## Stiffening sum rule of the piezoelectric Christoffel equation

A plane acoustic wave in a piezoelectric crystal can carry an electric potential, and the associated field then raises the stiffness that the wave meets. For a propagation direction $\mathbf n$, the total rise over the three bulk modes follows from the piezoelectric and dielectric tensors without solving for any velocity or polarisation.

### Premises and conventions

The medium is homogeneous, linear, lossless and electrically insulating, with mass density $\rho$ and no free charge. Repeated tensor indices are summed from 1 to 3; sums over the mode label $p$ are written out with a summation sign. With displacement $u_i$, strain $S_{kl}=\tfrac12(\partial_l u_k+\partial_k u_l)$, stress $T_{ij}$, electric field $E_m$ and electric displacement $D_m$, the constitutive equations are

$$T_{ij}=c_{ijkl}S_{kl}-e_{mij}E_m,\qquad D_m=e_{mkl}S_{kl}+\varepsilon_{ml}E_l .$$

Here $c_{ijkl}$ is the stiffness at constant electric field and $\varepsilon_{ml}$ the permittivity at constant strain. The first index of $e_{mij}$ is electrical. The symmetries are

$$c_{ijkl}=c_{jikl}=c_{ijlk}=c_{klij},\qquad e_{mij}=e_{mji},\qquad \varepsilon_{ml}=\varepsilon_{lm}.$$

The stiffness is positive definite on symmetric strains, and the permittivity is positive definite. The field is quasi-static, so $E_m=-\partial_m\varphi$ with a scalar potential $\varphi$.

For a real unit vector $\mathbf n$, define

$$\Gamma_{ik}=c_{ijkl}n_jn_l,\qquad g_i=e_{mij}n_mn_j,\qquad \varepsilon_n=n_m\varepsilon_{ml}n_l .$$

Positive definiteness of the permittivity gives $\varepsilon_n>0$.

"Unstiffened" refers to the reference problem with the same $c_{ijkl}$ and $\rho$ but with the electric field of the wave set to zero. "Stiffened" refers to the full problem, in which the field obeys Gauss's law without free charge.

### From the field equations to an eigenvalue problem

The equation of motion is $\rho\,\partial_t^2u_i=\partial_jT_{ij}$. Because $c_{ijkl}$ is symmetric in $k$ and $l$, the contraction $c_{ijkl}S_{kl}$ equals $c_{ijkl}\partial_lu_k$. Inserting $E_m=-\partial_m\varphi$ gives

$$\rho\,\partial_t^2u_i=c_{ijkl}\,\partial_j\partial_lu_k+e_{mij}\,\partial_j\partial_m\varphi .$$

Gauss's law without free charge, $\partial_mD_m=0$, becomes in the same way

$$e_{mkl}\,\partial_m\partial_lu_k-\varepsilon_{ml}\,\partial_m\partial_l\varphi=0 .$$

Take a plane wave with wavenumber $k>0$ and angular frequency $\omega$:

$$u_i=A_i\,e^{\mathrm i(k\mathbf n\cdot\mathbf x-\omega t)},\qquad \varphi=\Phi\,e^{\mathrm i(k\mathbf n\cdot\mathbf x-\omega t)} .$$

Each pair of spatial derivatives $\partial_j\partial_l$ produces $-k^2n_jn_l$, and the two time derivatives produce $-\omega^2$. After division by $-k^2$, with phase velocity $v=\omega/k$, the two equations read

$$\rho v^2A_i=\Gamma_{ik}A_k+g_i\Phi,\qquad g_kA_k-\varepsilon_n\Phi=0 .$$

The same vector $\mathbf g$ enters both equations. In the first it is $e_{mij}n_mn_j$, and in the second it is $e_{mkl}n_mn_l$, which is the same definition with renamed indices.

Since $\varepsilon_n>0$, the second equation can be solved for the potential:

$$\Phi=\frac{\mathbf g\cdot\mathbf A}{\varepsilon_n}.$$

Substitution into the first gives the stiffened Christoffel equation

$$\bar\Gamma\,\mathbf A=\rho v^2\mathbf A,\qquad \bar\Gamma=\Gamma+\frac{\mathbf g\,\mathbf g^{\mathsf T}}{\varepsilon_n}.$$

Setting the field to zero instead means $\Phi=0$ in the equation of motion. The unstiffened equation is therefore $\Gamma\mathbf A=\rho v^2\mathbf A$.

### Three real modes in each problem

The matrix $\Gamma$ is real, and $c_{ijkl}=c_{klij}$ makes it symmetric. For a real vector $\mathbf a\neq0$, form the symmetric tensor $s_{ij}=\tfrac12(a_in_j+a_jn_i)$. The symmetries of the stiffness give

$$\mathbf a^{\mathsf T}\Gamma\mathbf a=c_{ijkl}a_in_ja_kn_l=c_{ijkl}s_{ij}s_{kl}.$$

This tensor is nonzero, because

$$s_{ij}s_{ij}=\tfrac12\left[|\mathbf a|^2+(\mathbf a\cdot\mathbf n)^2\right]>0 .$$

Hence $\mathbf a^{\mathsf T}\Gamma\mathbf a>0$, and $\Gamma$ is positive definite. The added matrix satisfies

$$\mathbf a^{\mathsf T}\frac{\mathbf g\mathbf g^{\mathsf T}}{\varepsilon_n}\mathbf a=\frac{(\mathbf g\cdot\mathbf a)^2}{\varepsilon_n}\ge0,$$

so $\bar\Gamma$ is also real, symmetric and positive definite. By the spectral theorem each matrix has three positive eigenvalues, counted with multiplicity, and an orthonormal set of real eigenvectors. Denote the eigenvalues in ascending order by

$$\lambda_p=\rho v_p^2,\qquad \bar\lambda_p=\rho\bar v_p^2,\qquad p=1,2,3,$$

where the bar marks the stiffened problem.

### The sum rule

The trace of a symmetric matrix is the sum of its eigenvalues. Therefore

$$\sum_{p=1}^3\rho\left(\bar v_p^2-v_p^2\right)=\operatorname{tr}\bar\Gamma-\operatorname{tr}\Gamma
=\frac{\operatorname{tr}(\mathbf g\mathbf g^{\mathsf T})}{\varepsilon_n}.$$

The diagonal elements of $\mathbf g\mathbf g^{\mathsf T}$ are $g_1^2$, $g_2^2$ and $g_3^2$, so that

$$\boxed{\;\sum_{p=1}^{3}\rho\left(\bar v_p^2-v_p^2\right)=\frac{|\mathbf g|^2}{\varepsilon_n},\qquad g_i=e_{mij}n_mn_j,\quad \varepsilon_n=\mathbf n\cdot\boldsymbol\varepsilon\cdot\mathbf n\;}$$

The elastic constants have cancelled from the right side. The left side is a difference of two complete sums, so its value does not depend on how stiffened modes are paired with unstiffened ones.

### How the total is shared

The sum rule fixes the total shift. The ordering of the eigenvalues restricts its parts. By the Courant–Fischer theorem,

$$\lambda_p=\min_{\dim V=p}\;\max_{\mathbf a\in V,\;|\mathbf a|=1}\mathbf a^{\mathsf T}\Gamma\mathbf a ,$$

where $V$ runs over subspaces of the three-dimensional polarisation space. The same formula with $\bar\Gamma$ gives $\bar\lambda_p$. Since $\mathbf a^{\mathsf T}\bar\Gamma\mathbf a\ge\mathbf a^{\mathsf T}\Gamma\mathbf a$ for every $\mathbf a$, each ordered eigenvalue satisfies $\bar\lambda_p\ge\lambda_p$. Three nonnegative shifts with a known sum are each bounded by that sum:

$$0\le\rho\left(\bar v_p^2-v_p^2\right)\le\frac{|\mathbf g|^2}{\varepsilon_n}.$$

A second division of the same total uses the stiffened polarisations $\bar{\mathbf a}_p$, taken as an orthonormal set. Projecting the stiffened equation on $\bar{\mathbf a}_p$ gives

$$\rho\bar v_p^2=\bar{\mathbf a}_p^{\mathsf T}\Gamma\bar{\mathbf a}_p+w_p,\qquad w_p=\frac{(\mathbf g\cdot\bar{\mathbf a}_p)^2}{\varepsilon_n}.$$

Thus $w_p$ is the part of the modal stiffness that comes from the electric field. Define the coupling fraction $K_p^2=w_p/(\rho\bar v_p^2)$. Completeness of the polarisations gives $\sum_p(\mathbf g\cdot\bar{\mathbf a}_p)^2=|\mathbf g|^2$, and therefore

$$\sum_{p=1}^3\rho\bar v_p^2K_p^2=\sum_{p=1}^3w_p=\frac{|\mathbf g|^2}{\varepsilon_n}.$$

The two divisions have equal totals, but their individual terms can differ because stiffening can rotate the polarisations. For the lowest mode, $\bar{\mathbf a}_1^{\mathsf T}\Gamma\bar{\mathbf a}_1\ge\lambda_1$, while for the highest mode $\bar{\mathbf a}_3^{\mathsf T}\Gamma\bar{\mathbf a}_3\le\lambda_3$. Consequently

$$w_1\le\bar\lambda_1-\lambda_1,\qquad w_3\ge\bar\lambda_3-\lambda_3 .$$

### A tilted axis in crystal class $C_{6v}$

Let a film of class $C_{6v}$ have its $c$ axis at an angle $\theta$ to the film normal, and let the wave travel along the normal. Choose crystal axes with $x_3$ along $c$. The elastic, piezoelectric and dielectric tensors of this class are unchanged by rotation about $c$, so $\mathbf n$ may be placed in the $x_1x_3$ plane:

$$\mathbf n=(s,0,q),\qquad s=\sin\theta,\quad q=\cos\theta .$$

Voigt indices follow the order of the components $T_{11},T_{22},T_{33},T_{23},T_{13},T_{12}$. The independent piezoelectric constants are $e_{31}=e_{32}$, $e_{33}$ and $e_{15}=e_{24}$. In tensor notation, $e_{311}=e_{31}$, $e_{333}=e_{33}$ and $e_{113}=e_{131}=e_{15}$.

For $g_1$, the nonzero terms have $(m,j)=(1,3)$ and $(3,1)$. For $g_3$, they have $(m,j)=(1,1)$ and $(3,3)$. Each term of $g_2$ contains the vanishing component $n_2$. Thus

$$g_1=(e_{15}+e_{31})sq,\qquad g_2=0,\qquad g_3=e_{15}s^2+e_{33}q^2 .$$

The permittivity is diagonal in these axes, with $\varepsilon_{11}=\varepsilon_{22}$, so $\varepsilon_n=\varepsilon_{11}s^2+\varepsilon_{33}q^2$. The sum rule becomes

$$\sum_{p=1}^3\rho\left(\bar v_p^2-v_p^2\right)=
\frac{(e_{15}+e_{31})^2s^2q^2+(e_{15}s^2+e_{33}q^2)^2}{\varepsilon_{11}s^2+\varepsilon_{33}q^2}.$$

At $\theta=0$ the right side reduces to $e_{33}^2/\varepsilon_{33}$. There $\mathbf g$ is parallel to the line of $\mathbf n$, and the longitudinal stiffness changes from $c_{33}$ to $c_{33}+e_{33}^2/\varepsilon_{33}$.

The separate velocities require $\Gamma$. The same contraction, with $c_{55}=c_{44}$ and $c_{66}=\tfrac12(c_{11}-c_{12})$, gives

$$\begin{aligned}
\Gamma_{11}&=c_{11}s^2+c_{44}q^2, &\Gamma_{22}&=c_{66}s^2+c_{44}q^2,\\
\Gamma_{33}&=c_{44}s^2+c_{33}q^2, &\Gamma_{13}&=(c_{13}+c_{44})sq,
\end{aligned}$$

and $\Gamma_{12}=\Gamma_{23}=0$. The mode polarised along $x_2$ is separate from the other two. Since $g_2=0$, its eigenvalue stays at $\Gamma_{22}$, and the two modes polarised in the $x_1x_3$ plane share the whole stiffening. Their stiffened eigenvalues are

$$\bar\lambda_\pm=\frac{\bar\Gamma_{11}+\bar\Gamma_{33}}2\pm\sqrt{\left(\frac{\bar\Gamma_{11}-\bar\Gamma_{33}}2\right)^2+\bar\Gamma_{13}^2},
\qquad \bar\Gamma_{ik}=\Gamma_{ik}+\frac{g_ig_k}{\varepsilon_n}.$$

Removing the bars gives the unstiffened pair $\lambda_\pm$. For $\bar\Gamma_{13}\ne0$, the first row of the eigenvalue equation gives a polarisation proportional to $(\bar\Gamma_{13},0,\bar\lambda_\pm-\bar\Gamma_{11})$. Normalising this vector gives

$$w_\pm=\frac{\left[g_1\bar\Gamma_{13}+g_3(\bar\lambda_\pm-\bar\Gamma_{11})\right]^2}{\varepsilon_n\left[\bar\Gamma_{13}^2+(\bar\lambda_\pm-\bar\Gamma_{11})^2\right]}.$$

### Numerical illustration

Consider a model film labelled Sc$_{0.3}$Al$_{0.7}$N, treated as a uniform crystal of class $C_{6v}$ with $\theta=30^\circ$. All material constants in the following table are assumed, so the results belong to this model.

| Assumed constant | Value |
|---|---:|
| $\rho$ | 3500 kg/m³ |
| $c_{11}$ | 300 GPa |
| $c_{12}$ | 150 GPa |
| $c_{13}$ | 130 GPa |
| $c_{33}$ | 230 GPa |
| $c_{44}$ | 100 GPa |
| $e_{15}$ | −0.3 C/m² |
| $e_{31}$ | −0.7 C/m² |
| $e_{33}$ | 2.3 C/m² |
| $\varepsilon_{11}/\varepsilon_0$ | 14 |
| $\varepsilon_{33}/\varepsilon_0$ | 15 |

The stiffness is positive definite, since $c_{44}>0$, $c_{11}>|c_{12}|$ and $(c_{11}+c_{12})c_{33}>2c_{13}^2$.

The components of the coupling vector are $g_1=-0.433$ C/m² and $g_3=1.65$ C/m². The permittivity along the normal is $\varepsilon_n=14.8\,\varepsilon_0$. The sum rule gives

$$\frac{|\mathbf g|^2}{\varepsilon_n}=22.28\ \text{GPa}.$$

Solving the two Christoffel equations separately gives the following modes.

| Polarisation | $\rho v^2$ (GPa) | $\rho\bar v^2$ (GPa) | Shift (GPa) | $v$ (m/s) | $\bar v$ (m/s) |
|---|---:|---:|---:|---:|---:|
| In the $x_1x_3$ plane, slow | 71.36 | 85.00 | 13.64 | 4516 | 4928 |
| Along $x_2$ | 93.75 | 93.75 | 0 | 5175 | 5175 |
| In the $x_1x_3$ plane, fast | 276.14 | 284.78 | 8.65 | 8882 | 9020 |

The shifts add to 22.28 GPa, in agreement with the sum rule. The slow in-plane mode takes the larger share.

The shift $\rho(\bar v^2-v^2)$ of each in-plane mode, and the total from the sum rule, are plotted against the tilt angle $\theta$, with the assumed material constants held fixed. At small tilt the fast mode takes nearly the whole total, but the slow mode has overtaken it before $\theta=30^\circ$, while the total itself has fallen.

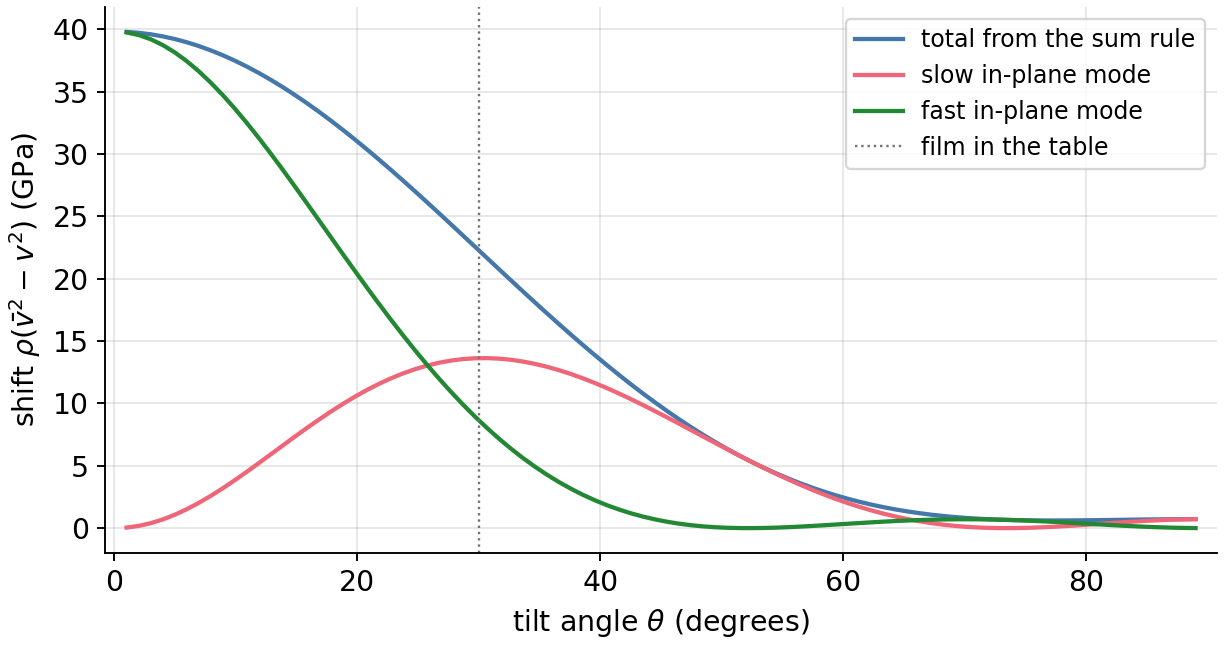

The electric parts of the modal stiffness are $w_-=13.05$ GPa and $w_+=9.24$ GPa. They have the same total, but $w_-$ lies below the slow-mode shift and $w_+$ above the fast-mode shift, as the inequalities for the lowest and highest modes require. The corresponding coupling fractions are $K_-^2=0.153$ and $K_+^2=0.0324$.